# Thermal-mode weights and the high-frequency error of the Zener formula

**1. The premises.** A beam of rectangular section has width $w$ and thickness $h$, with $-h/2\le z\le h/2$. It is bent at angular frequency $\omega$, and $\theta$ is the local departure from its rest temperature $T_0$. The results below hold under four premises.

- The beam is slender. Plane sections stay plane, so the axial strain is $\varepsilon=Kz$, with the curvature $K$ positive when the side $z>0$ is stretched. All stress components other than the axial stress $\sigma$ vanish.
- The response is linear. The isothermal Young's modulus $E$ along the axis, the linear expansion coefficient $\alpha$, the heat capacity per volume $C$ and the thermal conductivity $\kappa$ are real constants.
- Heat flows across the thickness by Fourier's law, with no flow along the length or width. The faces $z=\pm h/2$ are insulated.
- The motion is a steady oscillation, and complex amplitudes carry the factor $e^{i\omega t}$.

**2. Where the heat source comes from, and which heat capacity enters.** The quadratic part of the free energy per volume is

$$\psi=\tfrac12E\varepsilon^2-E\alpha\varepsilon\theta-\frac{C\theta^2}{2T_0}.$$

Its derivatives give the stress and the change of entropy per volume:

$$\sigma=\frac{\partial\psi}{\partial\varepsilon}=E(\varepsilon-\alpha\theta),\qquad s=-\frac{\partial\psi}{\partial\theta}=E\alpha\varepsilon+\frac{C\theta}{T_0}.$$

Thus $C$ is the heat capacity at fixed axial strain with the sides free. Substituting $\varepsilon=\sigma/E+\alpha\theta$ in $s$ shows that the heat capacity at fixed stress is $C(1+\Delta)$, where

$$\Delta=\frac{E\alpha^2T_0}{C}$$

is the relaxation strength. To first order the entropy balance is $T_0\,\partial s/\partial t=\kappa\,\partial^2\theta/\partial z^2$. With the diffusivity $D=\kappa/C$ and primes for $z$ derivatives, it reads

$$i\omega\theta=D\theta''-i\omega\frac{\Delta}{\alpha}Kz .$$

Writing $\theta=-(\Delta/\alpha)K\,g(z)$ removes the material coupling from the equation:

$$g-\frac{D}{i\omega}\,g''=z,\qquad g'(\pm h/2)=0. \tag{1}$$

**3. What is meant by the loss.** The stress is now $\sigma=EK(z+\Delta g)$. With $I=wh^3/12$, the bending moment is

$$M=w\int\sigma z\,dz=EIK\,(1+\Delta G),\qquad G=\frac{12}{h^3}\int z\,g\,dz, \tag{2}$$

where integrals over $z$ span the thickness. For $K=K_0\cos\omega t$, the part of the moment that is out of phase with $K$ is $-EIK_0\Delta\,\mathrm{Im}\,G\,\sin\omega t$. The work absorbed per cycle and per length is therefore

$$W_d=\oint M\,dK=\pi EIK_0^2\,\Delta\,\mathrm{Im}\,G .$$

We refer it to the isothermal bending energy $W=EIK_0^2/2$ and define

$$Q^{-1}=\frac{W_d}{2\pi W}=\Delta\,S,\qquad S=\mathrm{Im}\,G. \tag{3}$$

The amplitude $K_0$ cancels. Each section of the beam has the same ratio, so $Q^{-1}$ at a given frequency is independent of how the curvature is distributed along the length.

**4. Why the even modes are missing.** The functions $\cos[n\pi(z/h+\tfrac12)]$ with $n=0,1,2,\dots$ have zero slope at both faces and form a complete orthogonal set. Those with even $n$ are even in $z$, so they have no overlap with the odd source $z$ in (1). Those with odd $n$ are, up to sign,

$$\phi_n=\sin\frac{n\pi z}{h},\qquad \int\phi_n^2\,dz=\frac h2 .$$

Since $D\phi_n''=-D(n\pi/h)^2\phi_n$, a temperature profile of this shape, left to itself at fixed strain, decays with the time constant

$$\tau_n=\frac{\tau_1}{n^2},\qquad \tau_1=\frac{h^2}{\pi^2D}. \tag{4}$$

All sums below run over odd $n$. In the expansion $z=\sum a_n\phi_n$, integration by parts with $\cos(n\pi/2)=0$ gives

$$a_n=\frac2h\int z\sin\frac{n\pi z}{h}\,dz=\frac{4h}{\pi^2n^2}\,(-1)^{(n-1)/2}.$$

**5. Why the weights fall as the fourth power.** Insert $g=\sum g_n\phi_n$ in (1). Each mode obeys $g_n[1+1/(i\omega\tau_n)]=a_n$, so

$$g_n=a_n\,\frac{i\omega\tau_n}{1+i\omega\tau_n}.$$

The moment integral in (2) brings in a second factor $a_n$, because $\int z\phi_n\,dz=a_nh/2$. Hence

$$G=\sum f_n\,\frac{i\omega\tau_n}{1+i\omega\tau_n},\qquad f_n=\frac{6a_n^2}{h^2}=\frac{96}{\pi^4n^4}. \tag{5}$$

One factor $n^{-2}$ measures how strongly bending drives the mode, and the other how strongly the mode acts back on the moment. With $\Omega=\omega\tau_1$, the imaginary part is a sum of Debye peaks:

$$S=\sum f_n\,\frac{\omega\tau_n}{1+\omega^2\tau_n^2}=\sum f_n\,\frac{n^2\Omega}{n^4+\Omega^2}. \tag{6}$$

Peak $n$ lies at $\Omega=n^2$ and has height $f_n/2$. The position of the first, $\omega=1/\tau_1$, is here called the Debye frequency.

**6. Why the weights sum to one.** Parseval's theorem for the expansion of $z$ states that

$$\frac{h^3}{12}=\int z^2\,dz=\frac h2\sum a_n^2,\qquad\text{so}\qquad\sum f_n=1 .$$

By (5), $G$ therefore goes from 0 at low frequency to 1 at high frequency, and the bending stiffness goes from the isothermal value $EI$ to the adiabatic value $EI(1+\Delta)$. In between, $0<\mathrm{Re}\,G<1$. The loss tangent $\Delta S/(1+\Delta\,\mathrm{Re}\,G)$ thus differs from the $Q^{-1}$ of (3) by a fraction smaller than $\Delta$.

The first weight is $f_1$ = 0.9855, which leaves 1.45 % for all the other modes. The Zener formula gives the first mode unit weight and drops the rest:

$$Q_Z^{-1}=\Delta\,S_Z,\qquad S_Z=\frac{\Omega}{1+\Omega^2}. \tag{7}$$

**7. Why a small weight need not mean a small loss.** Far above its own peak, mode $n$ contributes $f_n/(\omega\tau_n)=n^2f_n/\Omega$ to $S$. The high-frequency tail thus counts the modes with $n^2f_n$ in place of $f_n$. Each term of $\Omega S$ is bounded by $n^2f_n$, and these bounds have a finite sum, so the limit may be taken term by term. With $\sum n^{-2}=\pi^2/8$,

$$\lim_{\Omega\to\infty}\Omega S=\sum n^2f_n=\frac{96}{\pi^4}\cdot\frac{\pi^2}{8}=\frac{12}{\pi^2}.$$

Since $\Omega S_Z\to1$, the ratio $R=S_Z/S$ of the Zener loss to the full loss has the limit

$$\boxed{\;\lim_{\Omega\to\infty}R=\frac{\pi^2}{12}\;} \tag{8}$$

which equals 0.8225. The Zener formula then falls short by 17.8 %. Giving the single mode its true weight $f_1$ makes the shortfall larger, since the limit becomes $f_1\pi^2/12=8/\pi^2$. The higher modes carry the remaining 18.9 % of the tail.

**8. The limit is also a bound.** Dividing (6) by (7) gives

$$\frac1R=\sum n^2f_n\,\frac{1+\Omega^2}{n^4+\Omega^2}.$$

The derivative of the fraction with respect to $\Omega^2$ is $(n^4-1)/(n^4+\Omega^2)^2$, which is zero for $n=1$ and positive for $n>1$. So $R$ falls monotonically with frequency. At $\Omega\to0$, the sum $\sum n^{-6}=\pi^6/960$ gives $1/R=\sum f_n/n^2=\pi^2/10$. At every positive frequency, therefore,

$$\frac{\pi^2}{12}<R<\frac{10}{\pi^2}.$$

The Zener formula overstates the loss by at most 1.32 % and understates it by at most the shortfall found in (8).

**9. How fast the limit is reached.** The sum can be closed by solving (1) directly. Define

$$\xi=h\sqrt{\frac{\omega}{2D}}=\pi\sqrt{\frac\Omega2},\qquad p=(1+i)\,\xi ,$$

so that $p^2=i\omega h^2/D$. The particular solution $z$, plus the odd homogeneous solution that cancels its slope at the faces, is

$$g=z-\frac hp\,\frac{\sinh(pz/h)}{\cosh(p/2)}. \tag{9}$$

Integration by parts gives $\int z\sinh(pz/h)\,dz=(h^2/p)\cosh(p/2)-(2h^2/p^2)\sinh(p/2)$, and (2) becomes

$$G=1-\frac{12}{p^2}+\frac{24}{p^3}\tanh\frac p2 .$$

To take the imaginary part, use

$$-\frac{12}{p^2}=\frac{6i}{\xi^2},\qquad\frac{24}{p^3}=-\frac{6(1+i)}{\xi^3},\qquad\tanh\frac p2=\frac{\sinh\xi+i\sin\xi}{\cosh\xi+\cos\xi}.$$

The result is

$$S=\frac{6}{\xi^2}\left[1-\frac1\xi\,\frac{\sinh\xi+\sin\xi}{\cosh\xi+\cos\xi}\right]. \tag{10}$$

The prefactor $6/\xi^2=12/(\pi^2\Omega)$ reproduces the tail of comment 7. The last fraction differs from 1 by $(\sin\xi-\cos\xi-e^{-\xi})/(\cosh\xi+\cos\xi)$, which is of order $e^{-\xi}$ for large $\xi$. Dropping that difference leaves

$$R\simeq\frac{\pi^2}{12}\,\frac{\Omega^2}{1+\Omega^2}\,\frac{\xi}{\xi-1}. \tag{11}$$

The leading relative correction to (8) is $1/\xi$, so it decays as $\Omega^{-1/2}$.

The ratio $R=S_Z/S$, which depends on no material value, is plotted against $\Omega$, both in full from (7) and (10) and in the asymptotic form (11). The full ratio starts just below $10/\pi^2$ at the Debye frequency and falls monotonically towards $\pi^2/12$ = 0.8225. The two curves merge within the first decade, whereas the limit itself is approached only over several decades.

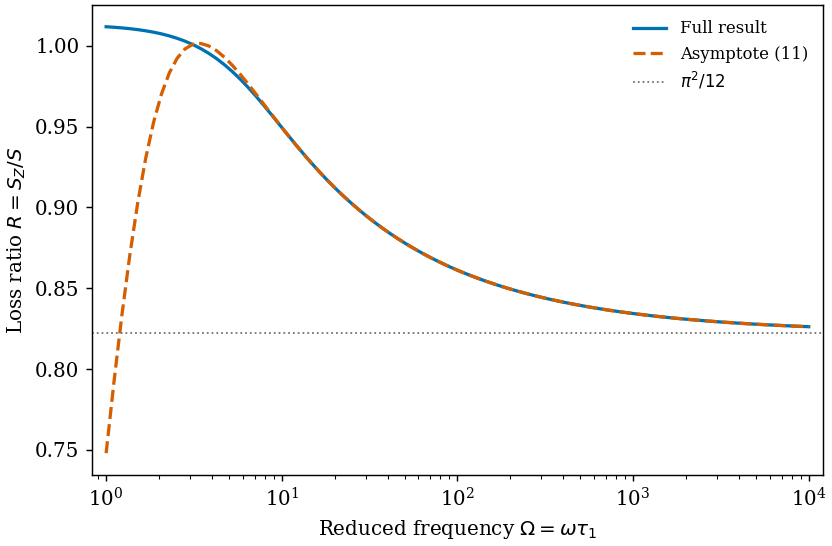

**10. What the two terms of the tail mean.** Multiply (1) by the complex conjugate $g^*$ and integrate by parts. The boundary terms vanish, leaving

$$\int|g|^2dz-\frac{iD}{\omega}\int|g'|^2dz=\frac{h^3}{12}\,G^* .$$

The imaginary part expresses the loss through the squared temperature gradient:

$$S=\frac{12}{\pi^2\Omega}\cdot\frac1h\int|g'|^2\,dz .$$

For large $\xi$, (9) gives the adiabatic slope $g'\simeq1$ in the interior, and this uniform gradient yields $12/(\pi^2\Omega)$. At a depth $y$ below a face the slope is $g'\simeq1-e^{-(1+i)y/\delta}$, with the thermal penetration depth $\delta=\sqrt{2D/\omega}=h/\xi$. Each face changes the integral by

$$\int_0^\infty\left(e^{-2y/\delta}-2e^{-y/\delta}\cos\frac y\delta\right)dy=-\frac\delta2 .$$

The two insulated faces together shorten the dissipating thickness from $h$ to $h-\delta$, which is the factor $1-1/\xi$ in (10).

**11. A silicon beam at 100 times its Debye frequency.** Take $h$ = 0.5 mm and $T_0$ = 293 K, with the beam edges along the cube axes of the crystal. The compiled values, used as constants at $T_0$, are:

- $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated), taken as isothermal;
- $\alpha$ = 2.6 ppm/K (Kaye and Laby);
- $\kappa$ = 130 W/(m K) (Ioffe Institute, temperature not stated).

We assume a heat capacity $C$ = 1.6 × 10⁶ J/(m³ K) and a density $\rho$ = 2300 kg/m³. The frequencies, lengths and quality factors that follow are therefore those of this model beam.

Zero lateral stress requires a lateral strain $-C_{12}\varepsilon/(C_{11}+C_{12})$, so $E=C_{11}-2C_{12}^2/(C_{11}+C_{12})$ = 130 GPa. Then $\Delta$ = 1.61 × 10⁻⁴, $D$ = 0.812 cm²/s and $\tau_1$ = 0.312 ms. The Debye frequency is $1/(2\pi\tau_1)$ = 511 Hz, and the drive is at 51.1 kHz. The Euler–Bernoulli relation $EIk^4=\rho wh\,\omega^2$ gives a bending wavelength $2\pi/k$ of 23.1 thicknesses, in keeping with the premise of a slender beam.

At $\Omega$ = 100 we have $\xi$ = 22.2, and (10) gives $S$ = 0.01161. The terms of (6) divide this loss as follows.

| Mode $n$ | Weight $f_n$ | $\omega\tau_n$ | Share of the loss (%) |
|---|---|---|---|
| 1 | 0.9855 | 100 | 84.9 |
| 3 | 0.0122 | 11.1 | 9.4 |
| 5 | 0.00158 | 4 | 3.2 |
| 7 | 4.10 × 10⁻⁴ | 2.04 | 1.4 |
| 9 and above | 3.11 × 10⁻⁴ | 1.23 and below | 1.2 |

The Zener formula gives $S_Z$ = 0.009999. The thermoelastic quality factor of the model beam is $Q$ = 5.35 × 10⁵, while (7) predicts $Q_Z$ = 6.21 × 10⁵. The ratio of the losses, which depends on $\Omega$ and on no material value, is $R$ = 0.8612; the asymptotic form (11) gives 0.8612. At this drive the Zener formula misses 13.9 % of the loss, and the deficit grows towards $1-\pi^2/12$, or 17.8 %, as the frequency rises.